\section*{Moisture dry-down of a sampling tube: what changes the reading?}

\subsection*{Question}

A glass-lined tube samples the oxygen supply of an oxidation furnace. It has length 10 m and bore diameter 4 mm. At first the gas in it holds 1000 ppm of water, in equilibrium with the wall. At $t=0$ dry oxygen enters at 100 kPa, 300 K and a volume flow $Q$ of 20 cm$^3$/s, measured at line conditions. The outlet is read at 600 s. How does the reading respond if one condition is changed and the tube is dried again from the same initial state?

\begin{enumerate}
\item[A.] The volume flow is doubled.
\item[B.] The bore diameter is doubled, at the same length and volume flow.
\item[C.] The pressure is doubled, at the same flow of molecules.
\item[D.] The entering oxygen carries 50 ppb of water.
\end{enumerate}

Readings are mole fractions $y=c/n$, where $c$ is the number of water molecules per gas volume and $n=P/(k_\mathrm{B}T)$ is the density of the ideal gas. One ppb is $10^{-9}$.

\subsection*{Model}

The wall area is $S$ and the gas volume is $V$. Temperature, pressure and $Q$ are uniform, water is dilute, and the gas moves as a plug without axial mixing. The wall is in local equilibrium with the gas and holds, per area,
\begin{equation}
q=q_0\ln\frac{c}{c^*}\quad (c\ge c^*),\qquad q=0\quad (c<c^*).
\end{equation}
The model wall has an assumed $q_0$ of 0.5 nm$^{-2}$ and an assumed $c^*$ equal to 1 ppb of the gas density at the initial pressure. Both stay fixed in all four changes.

Let $v$ be the gas volume between the inlet and a point in the tube, so that the outlet is at $v=V$. Conservation of water for $c>c^*$ gives
\begin{equation}
\left(1+\frac{Sq_0}{Vc}\right)\frac{\partial c}{\partial t}+Q\,\frac{\partial c}{\partial v}=0 .
\end{equation}
Each concentration therefore travels at its own rate,
\begin{equation}
\frac{dv}{dt}=\frac{Q}{1+Sq_0/(Vc)} .
\end{equation}
High concentrations travel faster, so the step made at the inlet spreads into a fan. The value $c$ reaches the outlet when $Qt=V+Sq_0/c$. Solved for $c$, this is
\begin{equation}
c_\mathrm{out}=\frac{Sq_0}{Qt-V},\qquad
y_\mathrm{out}=\frac{Sq_0}{n\,(Qt-V)} .
\end{equation}

The law starts when the initial value $c_0$ has left the tube, at $t_0=(V+Sq_0/c_0)/Q$. Until then the outlet stays at $c_0$.

With dry gas the law also has an end. Below $c^*$ the wall holds nothing, so dry gas follows behind a jump from 0 to some $c_f$. Conservation across the jump gives it the rate $Q/[1+Sq_0\ln(c_f/c^*)/(Vc_f)]$. While $\ln(c_f/c^*)<1$, the jump is faster than the fan value ahead of it and overtakes it. It settles at $c_f=e\,c^*$, where the two rates agree. The law thus holds for $e\,c^*<c_\mathrm{out}<c_0$. In the unchanged tube this is the time from 6.41 s to 4.79 × 10⁴ s.

\subsection*{Prediction by reasoning}

For $Qt\gg V$ the water leaves at the rate $Qc_\mathrm{out}\approx Sq_0/t$, which does not contain $Q$.

\textbf{A: down, to about half.} The same water is diluted in twice the gas. Since $2Qt-V>2(Qt-V)$, the reading falls slightly below half.

\textbf{B: up, to about double.} The wall area doubles. The volume grows fourfold, which delays the fan and lifts the reading slightly above double.

\textbf{C: almost no change, slightly up.} The volume flow halves, so $c_\mathrm{out}$ about doubles, but so does $n$. What remains is the longer time needed to sweep the gas volume.

\textbf{D: no change yet.} The inlet now steps to $c_\mathrm{in}>c^*$ instead of zero. This cuts off the part of the fan below $c_\mathrm{in}$ and leaves the part above it as it was. The inlet moisture is not added to the reading; it becomes the floor on which the reading later settles.

\subsection*{Prediction by calculation}

The ratios to the unchanged reading follow from the outlet law:
\begin{equation}
r_A=\frac{Qt-V}{2Qt-V},\quad
r_B=\frac{2(Qt-V)}{Qt-4V},\quad
r_C=\frac{Qt-V}{Qt-2V},\quad
r_D=1 .
\end{equation}
Here $Q$ and $V$ are the values of the unchanged tube. At 600 s all cases lie within the range of the law.

\begin{center}
\begin{tabular}{lcc}
Case & $y_\mathrm{out}$ (ppb) & Ratio \\
\hline
Unchanged & 219.2 & 1 \\
A: double flow & 109.0 & 0.4974 \\
B: double bore & 452.7 & 2.066 \\
C: double pressure & 221.5 & 1.011 \\
D: moist inlet & 219.2 & 1 \\
\end{tabular}
\end{center}

In case D the floor is reached at
\begin{equation}
t_\mathrm{in}=\frac{1}{Q}\left(V+\frac{Sq_0}{c_\mathrm{in}}\right),
\end{equation}
which is 2610 s. From then on the outlet stays at 50 ppb, and further purging with this gas does not lower it.

The outlet reading $y_\mathrm{out}$ is plotted against time for the unchanged tube and cases A, B and D, all with a length of 10 m, 100 kPa, 300 K and $q_0$ = 0.5 nm$^{-2}$; the flow is 20 cm$^3$/s except in A, and the bore 4 mm except in B. Over the plotted times A stays below the unchanged curve and B above it, while D follows the unchanged curve until 2610 s and then stays on its floor. Case C is left out because it would nearly coincide with the unchanged curve.

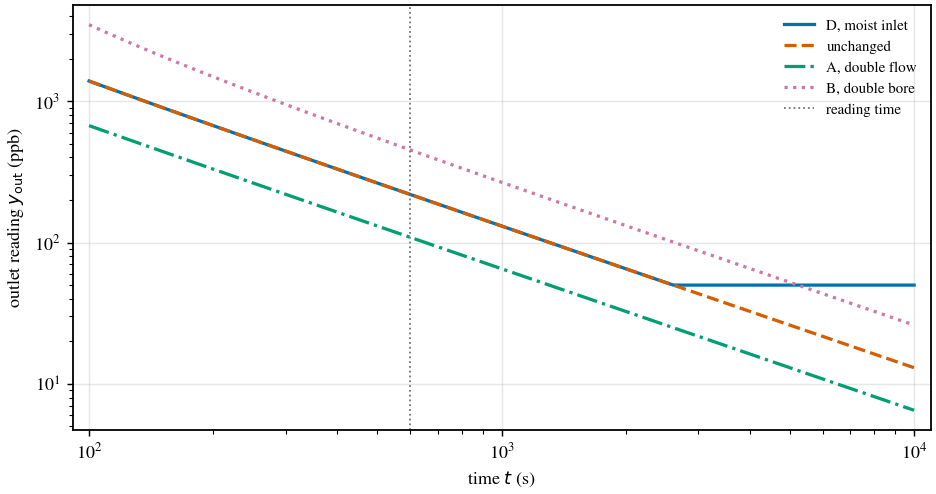

These numbers belong to the model wall. The ratios contain neither $q_0$ nor $c^*$, so within the range of the law they hold for any values of these two parameters.